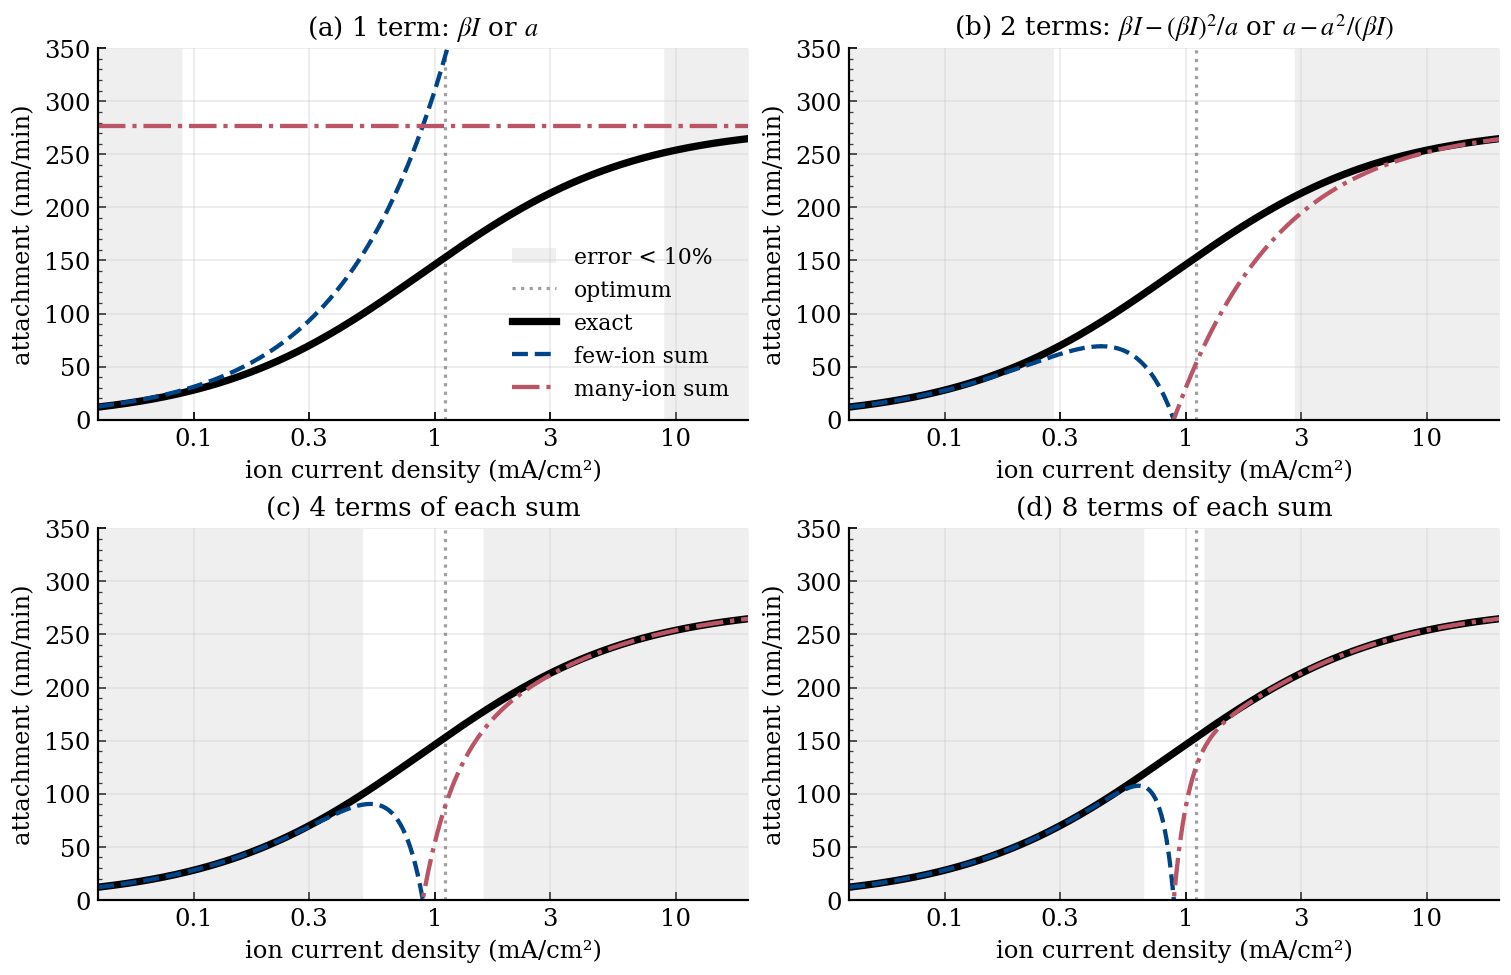

In a fluorocarbon plasma, ions open sites on a growing film, and radicals attach there. Let $I$ be the ion flux, $\beta$ the number of sites one ion can open on a fully closed surface, and $a$ the attachment rate if every site were open. In a simple model with steady conditions, and with $a$ and $\beta$ held fixed, the attachment rate is

$$A=\frac{a\,\beta I}{a+\beta I}.$$

This is the black curve, with flux plotted as current density and $A$ as film thickness per minute.

When ions are few, almost every opened site is filled, so $A\approx\beta I$. When ions are many, radicals are the bottleneck, so $A\approx a$. Find where these two estimates cross in panel (a), then drop straight down to the black curve. It lies at half the height of the crossing. There $\beta I=a$, and both estimates are twice the true value.

The ratio $x=\beta I/a$ also tells you how far to move away. Dividing $\beta I$ by $A$ gives $1+x$, so the few-ion formula is too large by the fraction $x$. The many-ion formula is too large by $1/x$. For an error below 10%, stay below one tenth of the crossing current or above ten times it. With the rough inputs assumed here, that means **below 0.09 or above 9 mA/cm²**, the grey bands in panel (a).

Correction terms, alternately subtracted and added, widen the bands. With $m$ terms the fractional error has size $x^m$ on the left and $x^{-m}$ on the right. In panels (b) to (d) $m$ is even, so the last term is subtracted and each sum falls short by that fraction. At $x=1$ the shortfall is all of $A$. That is why the coloured curves there all plunge to zero at the same current, the one you found in panel (a).

The dotted line marks the current for fastest net growth, after sputtering losses. Check which side of the grey edge it falls on in panel (d). Even eight terms miss the 10% target there, while the original fraction needs only one division.